# Image series for substrate coupling through a surface layer

## Premises and conventions

I place a contact on the surface of a layered substrate and ask for the potential it produces at another surface point, a distance $r$ away. The premises are these.

- The $z$ axis points down into the substrate, and the surface is $z=0$. I use cylindrical coordinates $(r,z)$ about the contact and write $R=\sqrt{r^2+z^2}$.
- Region 1, $0<z<d$, has resistivity $\rho_1$. Region 2, $z>d$, has resistivity $\rho_2$. Both are homogeneous, isotropic and ohmic, with $0<\rho_1,\rho_2<\infty$, and both extend laterally without limit.
- The current is steady, and the space $z<0$ carries none. I lift these two restrictions in the section on sinusoidal drive.
- A current $I$ enters at the origin and leaves at infinity. The potential falls off at least as $1/R$, and its gradient at least as $1/R^2$. Infinity is therefore the zero of potential.

In each region Ohm's law is $\mathbf J=-\nabla V/\rho$, and a steady current has $\nabla\cdot\mathbf J=0$. With $\rho$ constant inside a region this gives

$$\nabla^2V_1=0,\qquad \nabla^2V_2=0 .$$

The boundary conditions follow from continuity of the potential and of the normal current:

$$V_1=V_2,\qquad \frac1{\rho_1}\frac{\partial V_1}{\partial z}=\frac1{\rho_2}\frac{\partial V_2}{\partial z}\qquad (z=d),$$

$$\frac{\partial V_1}{\partial z}=0\qquad (z=0,\ r>0).$$

By a point contact I mean that $V_1=C/R$ plus a bounded part near the origin. The bounded part, continued evenly through $z=0$, is harmonic around the origin. Its singularity is removable, so its gradient stays finite and its current through a shrinking hemisphere vanishes. The term $C/R$ sends a radial current density $C/(\rho_1R^2)$ through the hemisphere area $2\pi R^2$. Setting the total equal to $I$ gives

$$C=\frac{\rho_1 I}{2\pi}.$$

## These conditions fix the potential

Before constructing a solution I check that there can be no second one. Let $W$ be the difference of two solutions. The singular terms cancel, so $W$ is regular at the origin. I multiply $\nabla\cdot(\rho^{-1}\nabla W)=0$ by $W$ and integrate over the half-ball $R<L$, $z>0$. The divergence theorem gives

$$\int\frac{|\nabla W|^2}{\rho}\,dV=\int_{R=L}\frac{W}{\rho}\frac{\partial W}{\partial R}\,dS .$$

The interface contributions have cancelled through the two continuity conditions, and the flat surface contributes nothing because $\partial W/\partial z=0$ there. On the right the integrand falls at least as $L^{-3}$ while the area grows as $L^2$. The right side tends to zero, hence $\nabla W=0$, and the condition at infinity gives $W=0$. Any potential that meets the conditions is the potential.

## A point source as a superposition of exponentials

I need the source term in a form that can be matched on a plane. For $z>0$ I claim

$$\frac1{\sqrt{r^2+z^2}}=\int_0^\infty e^{-kz}J_0(kr)\,dk .$$

To prove it I insert $J_0(kr)=\frac1\pi\int_0^\pi e^{ikr\cos\theta}\,d\theta$ and do the $k$ integral first. The factor $e^{-kz}$ makes the double integral absolutely convergent, so the exchange is allowed:

$$\int_0^\infty e^{-kz}J_0(kr)\,dk=\frac1\pi\int_0^\pi\frac{d\theta}{z-ir\cos\theta}
=\frac1\pi\int_0^\pi\frac{z\,d\theta}{z^2+r^2\cos^2\theta}.$$

The imaginary part dropped out because it is odd about $\theta=\pi/2$. The remaining integral is standard,

$$\int_0^\pi\frac{d\theta}{z^2+r^2\cos^2\theta}=\frac{\pi}{z\sqrt{z^2+r^2}},$$

and the claim follows.

Each function $e^{\pm kz}J_0(kr)$ is harmonic: the radial part of the Laplacian gives $-k^2$ and the vertical part gives $+k^2$.

## Matching at the interface

In the layer I write the source term plus a correction that is even in $z$. In the half-space I keep the decaying exponential:

$$V_1=\frac{\rho_1I}{2\pi}\left\{\frac1R+\int_0^\infty A(k)\left(e^{-kz}+e^{kz}\right)J_0(kr)\,dk\right\},$$

$$V_2=\frac{\rho_1I}{2\pi}\int_0^\infty B(k)\,e^{-kz}J_0(kr)\,dk .$$

The surface condition already holds. The derivative of $1/R$ is $-z/R^3$, which vanishes at $z=0$ for $r>0$, and the derivative of an even function of $z$ vanishes there too.

At $z=d$ it is sufficient to match the integrands for each $k$. With $q=e^{-2kd}$, and after multiplication by $e^{-kd}$, continuity of the potential reads

$$q(1+A)+A=Bq .$$

Continuity of the normal current, after division by $-k$, reads

$$\frac{q(1+A)-A}{\rho_1}=\frac{Bq}{\rho_2}.$$

I eliminate $Bq$:

$$\rho_2\,[q(1+A)-A]=\rho_1\,[q(1+A)+A].$$

Collecting terms gives $(\rho_2-\rho_1)\,q(1+A)=(\rho_2+\rho_1)A$. With

$$\Gamma=\frac{\rho_2-\rho_1}{\rho_2+\rho_1}$$

this is $A=\Gamma q(1+A)$, and therefore

$$A=\frac{\Gamma q}{1-\Gamma q},\qquad B=1+A+\frac Aq=\frac{1+\Gamma}{1-\Gamma q}.$$

Both resistivities are positive and finite, so $|\Gamma|<1$. Since $0<q\le1$, the denominators do not vanish. For large $k$ the growing part behaves as $Ae^{kz}\sim\Gamma e^{-k(2d-z)}$, which decays throughout $0\le z\le d$. The integrals converge.

## From the integral to the images

The geometric series gives

$$A=\sum_{n=1}^\infty\Gamma^n e^{-2nkd}.$$

I integrate term by term. This is justified because $|J_0|\le1$ and the sum of absolute values is bounded by

$$\sum_{n=1}^\infty|\Gamma|^n\left(\frac1{2nd+z}+\frac1{2nd-z}\right)<\infty\qquad(0\le z\le d).$$

Each term is an exponential of the kind treated above, with $z$ replaced by $2nd+z$ or $2nd-z$. Thus

$$V_1=\frac{\rho_1I}{2\pi}\left\{\frac1{\sqrt{r^2+z^2}}+\sum_{n=1}^\infty\Gamma^n\left[\frac1{\sqrt{r^2+(z+2nd)^2}}+\frac1{\sqrt{r^2+(z-2nd)^2}}\right]\right\}.$$

The same expansion of $B$ gives

$$V_2=\frac{\rho_1I}{2\pi}(1+\Gamma)\sum_{n=0}^\infty\frac{\Gamma^n}{\sqrt{r^2+(z+2nd)^2}} .$$

In the layer, the images sit in pairs at $z=\pm2nd$ with relative strength $\Gamma^n$. On the surface the two members of a pair are equally far away, which produces the factor 2:

$$\boxed{V(r)=\frac{\rho_1I}{2\pi}\left[\frac1r+2\sum_{n=1}^\infty\frac{\Gamma^n}{\sqrt{r^2+4n^2d^2}}\right]}$$

The decay premise also holds. In region 1, $|z\pm2nd|\ge z$ for $n\ge1$, and in region 2, $z+2nd\ge z$. Every denominator is therefore at least $R$. The potential is bounded by a constant times $1/R$, and its gradient by a constant times $1/R^2$, because $\sum|\Gamma|^n$ converges.

## Checking the interface directly

I verify the two sums at $z=d$ without the integrals. Let $R_m=\sqrt{r^2+m^2d^2}$. The images above the interface have vertical distance $(2n+1)d$ and those below have $(2n-1)d$. Shifting the index in the second group by one gives

$$\sum_{n=0}^\infty\frac{\Gamma^n}{R_{2n+1}}+\sum_{n=1}^\infty\frac{\Gamma^n}{R_{2n-1}}
=(1+\Gamma)\sum_{n=0}^\infty\frac{\Gamma^n}{R_{2n+1}},$$

which is the sum in $V_2$. In the vertical derivative the second group has the opposite sign, so the layer side carries $1-\Gamma$ where the half-space side carries $1+\Gamma$. The normal currents agree if

$$\frac{1-\Gamma}{\rho_1}=\frac{1+\Gamma}{\rho_2}.$$

Both sides equal $2/(\rho_1+\rho_2)$.

## Near and far from the contact

**Near.** For $r\to0$ the image terms tend to $2\Gamma^n/(2nd)$. Since $\sum_{n\ge1}\Gamma^n/n=-\ln(1-\Gamma)$ and $1-\Gamma=2\rho_1/(\rho_1+\rho_2)$,

$$V(r)-\frac{\rho_1I}{2\pi r}\;\longrightarrow\;\frac{\rho_1I}{2\pi d}\,\ln\frac{\rho_1+\rho_2}{2\rho_1}.$$

The singular part knows the layer alone. The lower medium adds a constant, negative when $\rho_2<\rho_1$.

**Far.** For $x\ge0$, $(1+x)^{-1/2}=1-x/2$ with an error of at most $3x^2/8$. I set $x=4n^2d^2/r^2$ and sum. The error is of order $r^{-5}$ because $\sum n^4|\Gamma|^n$ converges. The sums needed are

$$1+2\sum_{n=1}^\infty\Gamma^n=\frac{1+\Gamma}{1-\Gamma}=\frac{\rho_2}{\rho_1},$$

$$\sum_{n=1}^\infty n^2\Gamma^n=\frac{\Gamma(1+\Gamma)}{(1-\Gamma)^3}=\frac{\rho_2(\rho_2^2-\rho_1^2)}{4\rho_1^3}.$$

They give

$$V(r)=\frac{\rho_2I}{2\pi r}\left[1+\frac{d^2}{r^2}\left(1-\frac{\rho_2^2}{\rho_1^2}\right)+O(r^{-4})\right].$$

The leading term is the potential on a half-space made of the lower medium. At fixed $\rho_1$, $\rho_2$ and $d$, the layer's effect on the coupling dies out as $d^2/r^2$ relative to that term.

**Truncation.** If I stop after $N$ terms, the omitted part of the bracket is at most

$$\frac{2|\Gamma|^{N+1}}{(1-|\Gamma|)\sqrt{r^2+4(N+1)^2d^2}},$$

since the square roots increase with $n$ and the powers form a geometric series.

**Returning the current.** Let $T(r)=V(r)/I$. If the current enters at point contact $a$ and leaves at point contact $b$, linearity gives the voltage between surface points $c$ and $e$ as

$$V_c-V_e=I\,[T(r_{ac})-T(r_{bc})-T(r_{ae})+T(r_{be})].$$

Exchanging the pair $(a,b)$ with $(c,e)$ leaves the bracket unchanged, so the transfer resistance is the same in both directions.

## Sinusoidal drive

I now let the current vary as $e^{j\omega t}$ with $\omega>0$ and use peak phasors. I keep the field curl-free and give the regions real permittivities $\varepsilon_1,\varepsilon_2>0$, with $\varepsilon_0$ above the surface. Charge continuity and Gauss's law combine to $\nabla\cdot(y\mathbf E)=0$ away from the source, where

$$y_i=\frac1{\rho_i}+j\omega\varepsilon_i\quad(i=1,2),\qquad y_0=j\omega\varepsilon_0 .$$

The interface problem is the earlier one with $1/\rho_i$ replaced by $y_i$, so

$$\Gamma_\omega=\frac{y_1-y_2}{y_1+y_2}.$$

The surface is different, because displacement current now leaves upward. In the layer I take the integrand $a(k)(e^{-kz}+\Gamma_\omega q\,e^{kz})J_0(kr)$. The ratio of its two exponentials is the earlier $A/(1+A)=\Gamma q$. Above the surface I take $a(k)(1+\Gamma_\omega q)e^{kz}J_0(kr)$, which is continuous at $z=0$ and decays upward.

The point source needs a transform as well. Differentiating the exponential representation of $1/R$ gives, for $\eta>0$,

$$\frac{I}{2\pi}\int_0^\infty k\,e^{-k\eta}J_0(kr)\,dk=\frac{I}{2\pi}\frac{\eta}{(r^2+\eta^2)^{3/2}} .$$

Its integral over the plane is $I$ for every $\eta$, and it concentrates at the origin as $\eta\to0$. A point current therefore has the integrand $kI/(2\pi)$. Equating it to the sum of the currents leaving downward and upward, and dividing by $k$, gives

$$a\,[y_1(1-\Gamma_\omega q)+y_0(1+\Gamma_\omega q)]=\frac I{2\pi}.$$

With $\Gamma_0=(y_1-y_0)/(y_1+y_0)$ the surface integrand is

$$a(1+\Gamma_\omega q)=\frac{I}{2\pi(y_1+y_0)}\,\frac{1+\Gamma_\omega q}{1-\Gamma_0\Gamma_\omega q}.$$

For two admittivities with $\mathrm{Re}(y_iy_j^*)>0$ one has $|y_i-y_j|<|y_i+y_j|$. This applies to both pairs here, so $|\Gamma_\omega|<1$ and $|\Gamma_0|<1$. Expanding in powers of $q$ and integrating term by term as before,

$$V(r)=\frac{I}{2\pi(y_1+y_0)}\left[\frac1r+(1+\Gamma_0)\sum_{n=1}^\infty\frac{\Gamma_0^{\,n-1}\,\Gamma_\omega^{\,n}}{\sqrt{r^2+4n^2d^2}}\right].$$

As $\omega\to0$, $y_0\to0$ and $\Gamma_0\to1$, and the boxed series returns.

## Illustration: polysilicon on high-resistivity silicon

I take a trap-rich polysilicon layer of thickness $d=$ 2 µm on silicon of resistivity $\rho_2=$ 3000 Ω cm. I model the polysilicon as a homogeneous ohmic layer with an assumed resistivity $\rho_1=$ 30000 Ω cm. The voltages below are results of this model. The steady reflection coefficient is

$$\Gamma=−0.818.$$

For the sinusoidal case I use $f=\omega/2\pi=$ 1 GHz. The silicon has the static dielectric constant 11.7 (300 K, compiled value, Ioffe Institute), which I take to hold at $f$. For the polysilicon I assume 11.7. The space above the surface is empty.

The current is 1 nA, steady in one case and a peak amplitude in the other. I stop the steady series after 200 terms and the sinusoidal one after 8. For the largest distance in the table, the truncation bound of the steady series is 8 × 10⁻¹⁸ of the bracket.

| $r$ (µm) | $\rho_1I/2\pi r$ (mV) | steady $V$ (mV) | $\rho_2I/2\pi r$ (mV) | $\lvert V\rvert$ at $f$ (mV) |
|---|---|---|---|---|
| 2 | 23.9 | 11.5 | 2.39 | 0.113 |
| 6 | 7.96 | 1.13 | 0.796 | 0.0375 |
| 20 | 2.39 | 0.241 | 0.239 | 0.0113 |

In each row the steady potential lies between the values for half-spaces made wholly of the layer or wholly of the substrate. At $r=$ 20 µm it exceeds the substrate value by 1.1 percent, and the $d^2/r^2$ term derived above predicts 0.99 percent.

The plot below shows the steady potential against distance, with the two half-space potentials for comparison, at $d=$ 2 µm, $\rho_1=$ 30000 Ω cm, $\rho_2=$ 3000 Ω cm and $I=$ 1 nA. Close to the contact the potential follows the line for the layer material. It then falls more steeply than $1/r$ and joins the line for the substrate at distances of several $d$.

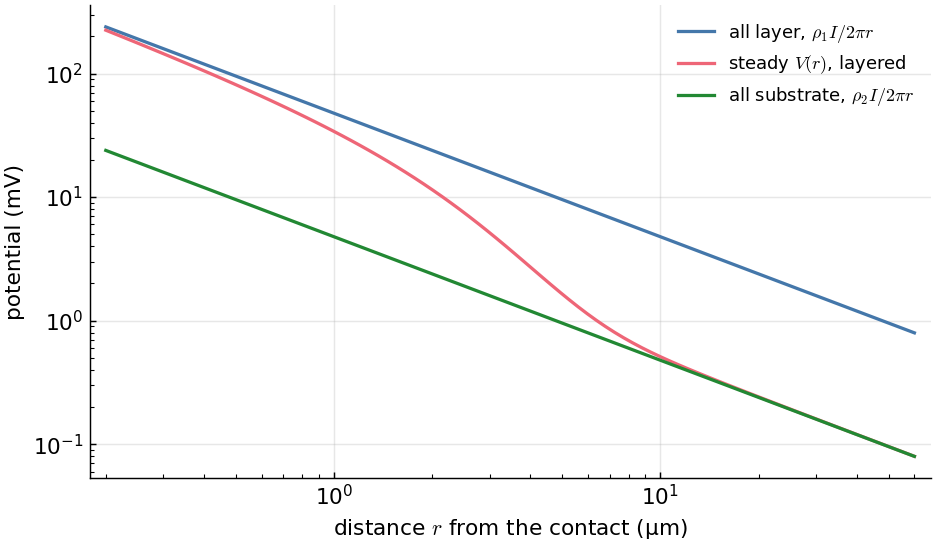

At $f$ the interface reflects less: $|\Gamma_\omega|=$ 0.0230. At $r=$ 2 µm the images change the bracket by −52.0 percent of its first term in the steady case. At $f$ the magnitude of that change is 1.90 percent. In this model the resistivity step between polysilicon and silicon shapes the steady coupling at this distance far more than the coupling at $f$.